# Pushing on the half-filled supersymmetric t-J chain

**Student:** The supersymmetric t-J chain has energy $e=-2t\ln 2$ per site at one electron per site. If I take a few electrons out, the holes can hop. Doesn't the energy fall by $2t$ per hole?

**Lecturer:** It rises. Let me fix the model first. On a periodic chain of $L$ sites without double occupancy,

$$H=-t\sum_{j,\sigma}\left(c^\dagger_{j\sigma}c_{j+1,\sigma}+\text{h.c.}\right)+J\sum_j\left(\mathbf S_j\cdot\mathbf S_{j+1}-\tfrac14 n_jn_{j+1}\right),\qquad J=2t>0 .$$

The hopping acts between states without double occupancy. We work at zero temperature, in the limit $L\to\infty$, with zero magnetisation unless I say otherwise. For numbers, take a model chain with an assumed $t=$ 0.4 eV. The starting point is then $e=$ −0.555 eV.

**Student:** And where is the permutation?

**Lecturer:** Let $\Pi$ exchange the states of two neighbouring sites, with an extra minus sign when both carry electrons. Check one bond:

- Two holes: $-t\Pi=-t$, while $H$ gives 0. Add $t$.
- Hole and electron: $-t\Pi$ is the hopping. Add nothing.
- Two electrons: $\mathbf S\cdot\mathbf S'-\frac14=\frac12(P-1)$, with $P$ the spin exchange, so $H$ gives $t(P-1)$, while $-t\Pi=tP$. Add $-t$.

The additions are $t(1-n_j-n_{j+1})$, and the sum over bonds is

$$H=-t\sum_j\Pi_{j,j+1}-2tN+tL .$$

The permutation term is invariant under gl(2|1), which rotates hole, up and down into each other. The term $-2tN$ acts as a chemical potential.

## The roots

**Lecturer:** Sutherland's nested Bethe ansatz starts from all spins up. It uses $N_h+N_\downarrow$ roots $\lambda$ and $N_h$ roots $\mu$:

$$\left(\frac{\lambda_j+\frac i2}{\lambda_j-\frac i2}\right)^{L}=\prod_{k\ne j}\frac{\lambda_j-\lambda_k+i}{\lambda_j-\lambda_k-i}\prod_\alpha\frac{\lambda_j-\mu_\alpha-\frac i2}{\lambda_j-\mu_\alpha+\frac i2},\qquad \prod_j\frac{\mu_\alpha-\lambda_j+\frac i2}{\mu_\alpha-\lambda_j-\frac i2}=1,$$

$$E=2tN_h-t\sum_j\frac{1}{\lambda_j^2+\frac14}.$$

**Student:** One wrong sign there and your prediction flips. Can you test it?

**Lecturer:** Take three sites, one hole, one up, one down. Put $\mu=0$ and $\lambda=\pm x$. The second equation holds, and the first reduces to $[(x+\frac i2)/(x-\frac i2)]^3=1$. The root $x=1/(2\sqrt3)$ gives $E=2t-6t=-4t$. Directly: a singlet on one bond has energy $-2t$ and hops to each of the other two bonds with amplitude $-t$. The uniform superposition has $-2t-2t=-4t$.

For the long chain, the premise is that in the unpolarised ground state the $\lambda$ fill the real axis with density $\rho$ per site, and the $\mu$ fill $[-B,B]$ with density $\sigma$. Its integral is the hole density $\delta=1-n$. Taking logarithms and differentiating gives, with $a_m(x)=\frac{m}{2\pi(x^2+m^2/4)}$ and $*$ for convolution,

$$\rho+a_2*\rho=a_1+a_1*\sigma,\qquad \sigma=a_1*\rho\quad(|\mu|\le B).$$

The Fourier transform of $a_m$ is $e^{-m|\omega|/2}$. Solving the first equation,

$$\rho=s+s*\sigma,\qquad s(\lambda)=\frac{1}{2\cosh\pi\lambda}.$$

## Change 1: remove electrons

**Student:** Fine. Sign first, no integrals.

**Lecturer:** A hole costs $2t$ in the first term of $E$. It also adds a bump $s(\lambda-\mu)$ to the $\lambda$ roots. The bump has area $\frac12$, and a root lowers the energy by at most $4t$. The gain is therefore below $2t$, because the bump has a width and cannot sit entirely at $\lambda=0$. The net cost is positive.

**Student:** But the hole does hop. Where did its kinetic energy go?

**Lecturer:** It is inside the net cost. $E$ is the sum of the hopping energy and the magnetic energy, and the net cost is the change of that sum. Now the size. Set $r=a_1*s$, whose Fourier transform is $1/(1+e^{|\omega|})$. Then

$$e=-2t\ln2+\int_{-B}^{B}g(\mu)\sigma(\mu)\,d\mu,\qquad g(\mu)=2t-2\pi t\,r(\mu).$$

The transform of $r$ is positive, so $r$ is largest at $\mu=0$ and the cheapest holes sit there. With

$$r(0)=\frac1\pi\int_0^\infty\frac{d\omega}{1+e^\omega}=\frac{\ln2}{\pi},$$

the first hole costs

$$\Delta=g(0)=2t(1-\ln2),$$

here 0.245 eV.

**Student:** That is one hole. I asked for a finite density.

**Lecturer:** Then the holes must fill an interval. For small $\mu$,

$$r(\mu)\simeq\frac{\ln2}{\pi}-\frac{3\zeta(3)}{4\pi}\mu^2 .$$

The density equation is $\sigma=r+r*\sigma$ on the interval. To lowest order in $B$ the kernel is constant there, so $\sigma=r(0)(1+\delta)$. Since $2B\sigma=\delta$,

$$B=\frac{\pi\delta}{2\ln2\,(1+\delta)} .$$

The quadratic part of $g$ is $\frac{3}{2}\zeta(3)t\mu^2$, and the mean of $\mu^2$ is $B^2/3$. Hence

$$e(\delta)+2t\ln2\simeq\Delta\,\delta+C\,t\,\frac{\delta^3}{(1+\delta)^2},\qquad C=\frac{\pi^2\zeta(3)}{8\ln^22},$$

with the next correction of order $\delta^5$. For $\delta=$ 0.05 the energy per site rises by 12.4 meV. Your guess of $-2t\delta$ would have given −40 meV.

**Student:** Does anything besides the energy respond?

**Lecturer:** The Luttinger parameter $K_\rho$, normalised to 1 for free electrons with spin. It is $K_\rho=\xi(B)^2/2$, where $\xi=1+r*\xi$ on $[-B,B]$. More holes widen the interval, and $r$ is positive, so $K_\rho$ goes up from its limit $\frac12$ at $n\to1$. With the constant kernel, $\xi=1/(1-2Br(0))=1+\delta$, so

$$K_\rho\simeq\tfrac12(1+\delta)^2 ,$$

which is 0.551 at the same doping. At the other end, $n\to0$, $B\to\infty$ and the transform of $r$ at $\omega=0$ is $\frac12$. Wiener–Hopf factorisation gives the edge value $\xi=(1-\frac12)^{-1/2}=\sqrt2$, hence $K_\rho=1$.

## Change 2: polarise the spins

**Student:** Keep $n=1$ then, but turn every spin up. There are no holes, so should the energy stay put?

**Lecturer:** Count roots. With $N_h=N_\downarrow=0$ there are none, so $E=0$. The energy rises by the whole of $2t\ln2$, which is 555 meV per site. Each parallel pair has $\mathbf S\cdot\mathbf S'=\frac14$, so every bond term vanishes.

**Student:** And if I dope this polarised chain instead?

**Lecturer:** Now your first guess has the right sign. The magnetic term stays zero, so a hole has no magnetic energy to lose. The electrons are free spinless fermions with band $-2t\cos k$, filled for $|k|<\pi(1-\delta)$:

$$e_{\rm pol}(\delta)=-\frac{1}{2\pi}\int_{-\pi(1-\delta)}^{\pi(1-\delta)}2t\cos k\,dk=-\frac{2t}{\pi}\sin\pi\delta .$$

For $\delta=$ 0.05 the change from the polarised chain at $n=1$ is −39.8 meV. The same removal of electrons has opposite signs in the two spin states.

Removing electrons from the unpolarised and from the polarised chain is compared in the plot, which shows the change in energy per site against $\delta$ at $t=$ 0.4 eV and $J=2t$, each measured from its own value at $n=1$. The unpolarised curve, drawn from the small-$\delta$ formula, climbs, while the polarised one falls more steeply.

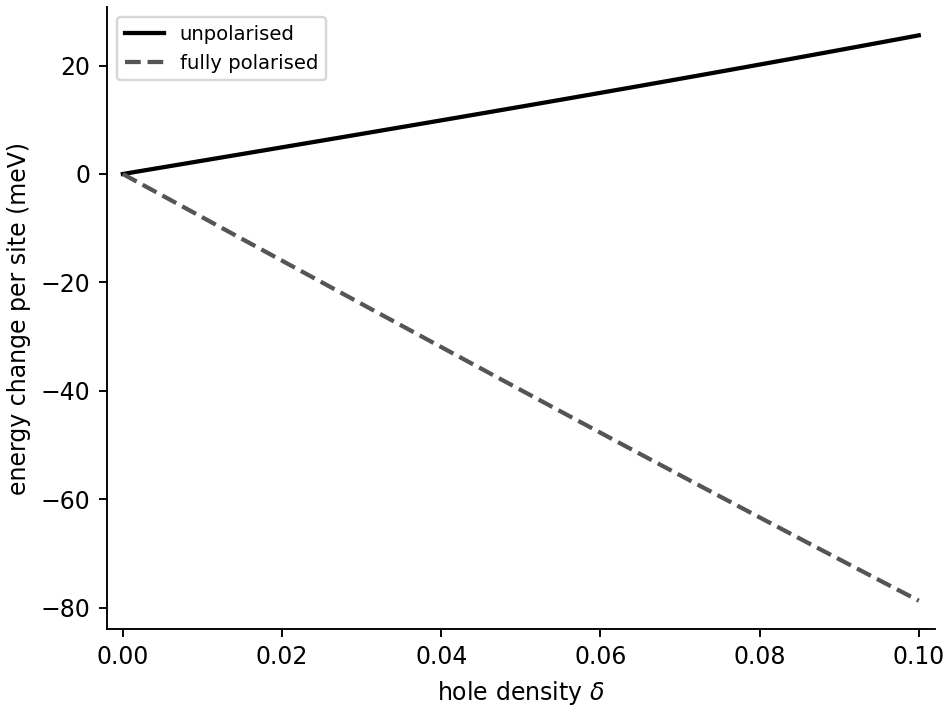

## Change 3: raise $t$, hold $J$

**Student:** Back to the unpolarised chain at $n=1$. I raise $t$ by 10 % and leave $J$ alone. The formula says $-2t\ln2$, so does $e$ drop by 10 %?

**Lecturer:** It does not move. At $n=1$ there is no empty site, and the hopping gives zero on every allowed state. What remains is

$$H=J\sum_j\left(\mathbf S_j\cdot\mathbf S_{j+1}-\tfrac14\right),\qquad e=-J\ln2 .$$

The $t$ in $-2t\ln2$ came from inserting $J=2t$.

**Student:** But you have left the supersymmetric point. Are you still allowed to use the result?

**Lecturer:** At $n=1$, yes. The Hamiltonian there is proportional to $J$, so the energy at $J=2t$ fixes it for every positive $J$. If you raise $J$ by 10 % at fixed $t$ instead, $e$ changes by $-$55.5 meV. In the polarised doped chain the roles are reversed: its energy contains $t$ and no $J$.

## Change 4: lower the chemical potential

**Student:** Last try. I don't fix the density. I attach a reservoir with chemical potential $\nu$, start at $\nu=0$, and lower it to −0.2 eV. Surely a few electrons leave?

**Lecturer:** None. Removing an electron costs at least $\Delta$ and returns $-\nu$. As long as $-\nu<\Delta$, the chain keeps $n=1$. The threshold is

$$\nu_c=-\Delta=-2t(1-\ln2),$$

here $-$0.245 eV, and your value lies above it.

**Student:** What if I go past the threshold by a small $\eta$?

**Lecturer:** Then holes enter until the cost of the next one equals the gain. Minimise $e+\nu\delta$ with $\nu=-\Delta-\eta$:

$$\eta=C\,t\,\frac{\delta^2(3+\delta)}{(1+\delta)^3},\qquad \delta\simeq\sqrt{\frac{\eta}{3Ct}}\quad(\eta\to0).$$

The ground-state energy is convex in density, so this stationary point is the minimum. For $\eta=$ 4 meV the first relation gives $\delta=$ 0.034.

**Student:** So the slope $d\delta/d\eta$ diverges at the threshold?

**Lecturer:** Yes, as $\eta^{-1/2}$. The linear cost $\Delta\delta$ is cancelled by the reservoir, and the cubic term alone stops the inflow.

| Change from the unpolarised chain at $n=1$ | Response | Size in the model chain |
|---|---|---|
| remove a fraction 0.05 of the electrons | $e$ rises | 12.4 meV |
| turn all spins up | $e$ rises | 555 meV |
| raise $t$ by 10 % at fixed $J$ | none | 0 |
| raise $J$ by 10 % at fixed $t$ | $e$ falls | 55.5 meV |
| lower $\nu$ from 0 to −0.2 eV | none | 0 |
| lower $\nu$ to 4 meV below $\nu_c$ | holes enter | $\delta=$ 0.034 |